Why does a spinning ball in a vacuum gauge slow down at the rate 10σp/(πρac)?

A steel ball floats in a magnetic field inside a vacuum chamber. It is spun up, the drive is switched off, and the pressure is to be found from the way the ball slows down. The formula I was given is

    −(dω/dt)/ω = 10σp/(πρac),   c = √(8kT/(πm)),

with ball radius a, ball density ρ, gas pressure p, molecular mass m and a "tangential momentum accommodation coefficient" σ. Where does the factor 10/π come from, and why is the radius in the denominator when a larger ball has more surface for the gas to rub on? What does the formula give for a ball of 4.5 mm diameter in nitrogen at 0.01 Pa?

ANSWER

The factor is a product of three pieces: how much gas strikes the surface, how much sideways momentum it takes away, and how the torque compares with the moment of inertia. Each piece is a short problem below. The last problem puts in your ball.

Premises and conventions used throughout:

• The gas is ideal, p = nkT, with n molecules per volume and k the Boltzmann constant.
• The gas is free-molecular: molecules reach the ball without colliding with those that have just left it. The arriving molecules have the Maxwell distribution of a gas at rest at temperature T.
• The ball is a uniform solid sphere turning about a fixed axis through its centre, with angular speed ω > 0.
• p, T and σ are constant in time, and σ has the same value at every point of the surface and at every surface speed.
• c is the mean molecular speed, √(8kT/(πm)).

PROBLEM 1. How much gas strikes the surface?

Find the number J of molecules that strike unit area of the ball per unit time. Then write the striking mass mJ in terms of p and c.

Solution. Take a small patch of surface and let z point from the gas into the patch. The patch moves along its own plane, because the ball rotates and does not travel. This motion leaves the normal velocity of approach unchanged, so J is the same as for a wall at rest.

The normal velocity component has the distribution

    f(v_z) = √(m/(2πkT)) exp(−m v_z²/(2kT)).

Molecules with v_z > 0 approach the patch. In a time dt those within a distance v_z dt reach it, so

    J = n ∫₀^∞ v_z f(v_z) dv_z
      = n √(m/(2πkT)) · kT/m
      = n √(kT/(2πm)).

Since c/4 = √(8kT/(16πm)) = √(kT/(2πm)), this is

    J = nc/4.

For the mass, solve the definition of c for m, which gives m = 8kT/(πc²). Then

    mJ = (nc/4) · 8kT/(πc²) = 2nkT/(πc) = 2p/(πc).

At a given pressure the striking mass is inversely proportional to the mean speed. This is where the c in the denominator of your formula comes from.

PROBLEM 2. How hard does the gas pull on a moving patch?

The patch moves at speed u in its own plane, along x. The coefficient σ is defined in the frame of the patch: reflected molecules keep, on average, the fraction 1 − σ of the tangential momentum with which they arrived. Find the tangential force per area on the patch.

Solution. In the Maxwell distribution the components v_x and v_z are independent. Selecting the molecules that strike the patch, and weighting them by v_z, therefore does not change the average of v_x, which is zero in the laboratory frame.

Seen from the patch, an arriving molecule has the tangential velocity v_x − u. The averages per molecule are

    momentum before impact:       −mu
    momentum after impact:        −(1 − σ)mu
    momentum given to the patch:  −mu + (1 − σ)mu = −σmu.

Multiply by the number of impacts per area and time:

    τ = −σ(mJ)u = −2σpu/(πc).

The minus sign says that the force opposes the motion of the patch. For σ = 0 the tangential momentum is preserved and there is no drag. For σ = 1 the molecules leave, on average, with the tangential velocity of the patch.

No expansion in u/c was made, so within the premises the drag is strictly proportional to the surface speed. The temperature of the ball does not appear either: the departing molecules enter through σ alone.

PROBLEM 3. What is the torque on the whole ball?

Add up the drag over the sphere and find the torque Γ about the rotation axis.

Solution. Let θ be the angle from the rotation axis. The ring between θ and θ + dθ has

    distance from the axis:  a sin θ
    surface speed:           u = ωa sin θ
    area:                    2πa² sin θ dθ.

The normal forces point along lines through the centre of the ball, so they have no torque about the axis. The tangential drag acts along the ring with lever arm a sin θ:

    dΓ = −(2σp/(πc)) · (ωa sin θ) · (a sin θ) · (2πa² sin θ dθ)
       = −(4σpωa⁴/c) sin³θ dθ.

One factor sin θ comes from the speed, one from the lever arm and one from the area. With the substitution s = cos θ,

    ∫₀^π sin³θ dθ = ∫₋₁¹ (1 − s²) ds = 2 − 2/3 = 4/3.

The total torque is therefore

    Γ = −16σpa⁴ω/(3c).

So a larger ball does feel more drag, as you expected: the torque grows as a⁴. The radius ends up in the denominator because of the next step.

PROBLEM 4. How fast does the ball slow down?

Find the moment of inertia of the ball and combine it with the torque, taking the gas as the sole brake.

Solution. A volume element at radius r and angle θ lies at the distance r sin θ from the axis. Integrating over the azimuth gives the ring volume 2πr² sin θ dr dθ, so

    I = ∫₀^a ∫₀^π ρ(r sin θ)² · 2πr² sin θ dθ dr
      = 2πρ · (a⁵/5) · (4/3)
      = 8πρa⁵/15.

The equation of motion is I dω/dt = Γ. Call the relative slowing rate λ:

    λ = −(dω/dt)/ω
      = [16σpa⁴/(3c)] · [15/(8πρa⁵)]
      = 10σp/(πρac).

This is your formula. The torque grows as a⁴ and the inertia as a⁵, which leaves 1/a. Note that a is the radius. In terms of the diameter D = 2a the same law reads λ = 20σp/(πρDc).

There is a second way to write it that shows what is being compared. With the gas density ρ_g = nm and p = nkT = πρ_g c²/8,

    λ = (5σ/4) · (ρ_g/ρ) · (c/a).

The rate is the ratio of the gas density to the ball density, times the rate c/a at which a molecule of mean speed covers one radius, times 5σ/4.

PROBLEM 5. How do you get the pressure from timed turns?

The gauge counts turns. Two counts of N complete turns each, one directly after the other, take the times t₁ and t₂. Let the magnetic suspension add a second braking torque −Bω with constant B. Find the total relative slowing rate Λ from t₁ and t₂, and then the pressure.

Solution. Both torques are proportional to ω, so their rates add:

    Λ = λ + r,   r = B/I.

With constant Λ the equation dω/dt = −Λω has the solution ω = ω₀ exp(−Λt), and the angle turned since the start of the first count is

    φ(t) = (ω₀/Λ)(1 − exp(−Λt)).

The angle after both counts is twice the angle after the first:

    1 − exp(−Λ(t₁ + t₂)) = 2(1 − exp(−Λt₁)).

Multiply by exp(Λt₁) and collect terms:

    exp(Λt₁) + exp(−Λt₂) = 2.

The starting speed and N have dropped out. The ball slows down, so t₂ > t₁. The left side, as a function of Λ, equals 2 at Λ = 0, starts with the negative slope t₁ − t₂, has a positive second derivative and grows without bound. It therefore returns to the value 2 at one positive Λ, which is the rate sought.

Expanding the exponentials through second order in Λ gives

    Λ(t₁ − t₂) + Λ²(t₁² + t₂²)/2 ≈ 0,

and hence

    Λ ≈ 2(t₂ − t₁)/(t₁² + t₂²).

Now subtract the suspension part and solve the law of Problem 4 for p:

    p = πρac(Λ − r)/(10σ).

If r is not known, take a second measurement in the same gas, at the same temperature and at another pressure p_b, with the same r. Subtracting the two rates removes r:

    p − p_b = πρac(Λ − Λ_b)/(10σ).

Let ρ, a and c be known. If r is known too, the timing fixes the product σp, and a value of σ turns this into the pressure. If r is unknown, the two measurements fix σ(p − p_b), and a value of σ turns this into the pressure difference.

PROBLEM 6. Your ball in nitrogen

The ball has a diameter of 4.5 mm and the nitrogen is at 0.01 Pa and 300 K, with a molecular mass of 28.014 amu. Take these model parameters: an assumed ball density of 7800 kg/m³, an assumed σ = 1, an assumed collision diameter d = 0.4 nm for the molecules, and an assumed suspension rate r = 2 × 10⁻⁷ s⁻¹. The ball starts at f₀ = 400 turns per second, and each count covers N = 4000 turns.

(a) Compare the mean free path with the size of the ball.
(b) Find the slowing rate due to the gas.
(c) Find the two count times and recover the pressure from them.
(d) At what pressure would hydrogen, of molecular mass 2.016 amu, brake the ball equally?

Solution.

(a) For hard spheres in a Maxwellian gas the mean free path is

    ℓ = kT/(√2 πd²p) = 0.583 m.

This is more than 100 ball diameters. On the scale of the ball the model gas is therefore free-molecular, as the derivation requires.

(b) The radius is a = 2.25 mm, half the stated diameter. The mean speed is

    c = √(8kT/(πm)) = 476 m/s.

The law then gives

    λ = 10σp/(πρac) = 3.81 × 10⁻⁶ s⁻¹.

The time in which gas drag alone would reduce the speed by the factor e is 1/λ = 72.9 hours. In one hour the gas takes away the fraction 1 − exp(−λ · 1 h), which is 1.36 percent of the speed.

(c) The total rate is Λ = λ + r = 4.01 × 10⁻⁶ s⁻¹. Set x = NΛ/f₀. Since ω₀ = 2πf₀, the angle formula of Problem 5 gives 1 − exp(−Λt₁) = x for the first count and 1 − exp(−Λ(t₁ + t₂)) = 2x for both together. Thus

    t₁ = −ln(1 − x)/Λ = 10.00020 s
    t₂ = ln[(1 − x)/(1 − 2x)]/Λ = 10.00060 s.

The second count takes longer by

    t₂ − t₁ = 0.401 ms.

This difference is the signal. Putting it into Λ ≈ 2(t₂ − t₁)/(t₁² + t₂²), subtracting r and solving for the pressure returns 0.0100 Pa, the pressure that was put in.

If r were left in, the calculated pressure would be too high by

    πρacr/(10σ) = 5.25 × 10⁻⁴ Pa.

The total rate Λ levels off toward low pressure, where it approaches the suspension rate r instead of following the gas part λ down. Both rates are plotted against the nitrogen pressure for the ball of 4.5 mm diameter at 300 K, with ρ = 7800 kg/m³, σ = 1 and r = 2 × 10⁻⁷ s⁻¹ held fixed. Gas and suspension brake equally at the marked pressure of 5.25 × 10⁻⁴ Pa, which is the same as the error just found.

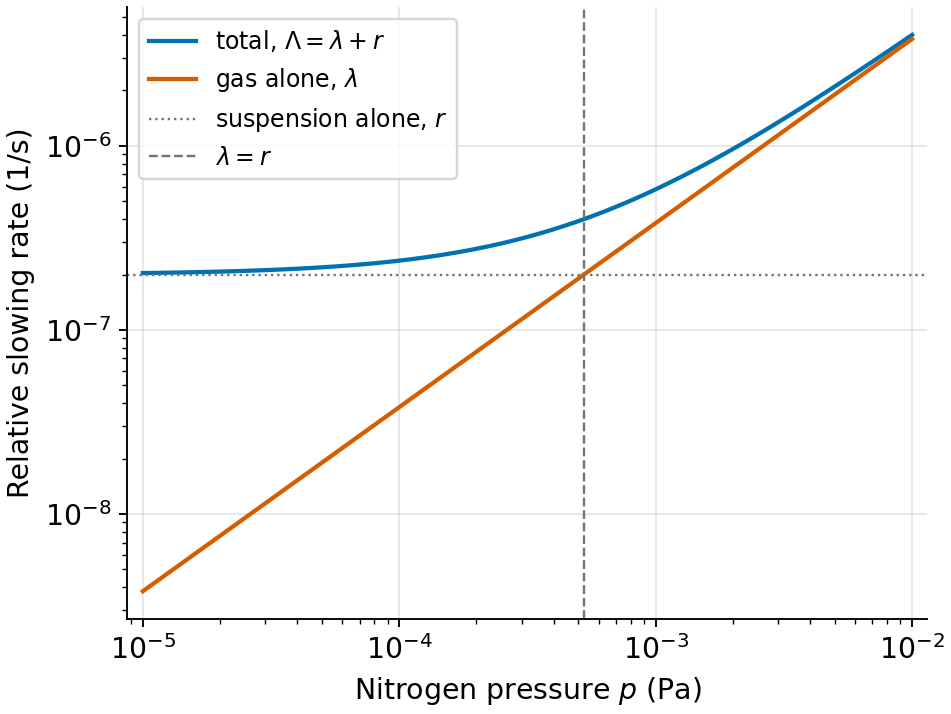

(d) Keep the ball, T and σ the same, and let the hydrogen also be free-molecular. Equal rates require equal p/c, and c is proportional to 1/√m. Hence

    p(H₂) = p(N₂) √(m(N₂)/m(H₂)) = 0.0373 Pa.

A gauge set for nitrogen would display this hydrogen pressure as 0.01 Pa, so the gas must be known before the slowing rate can be read as a pressure.

For your ball, then, the model's answer is a relative slowing rate of 3.81 × 10⁻⁶ s⁻¹ from the nitrogen. It scales as σ/ρ, so other values of the assumed accommodation coefficient and density change it in that proportion.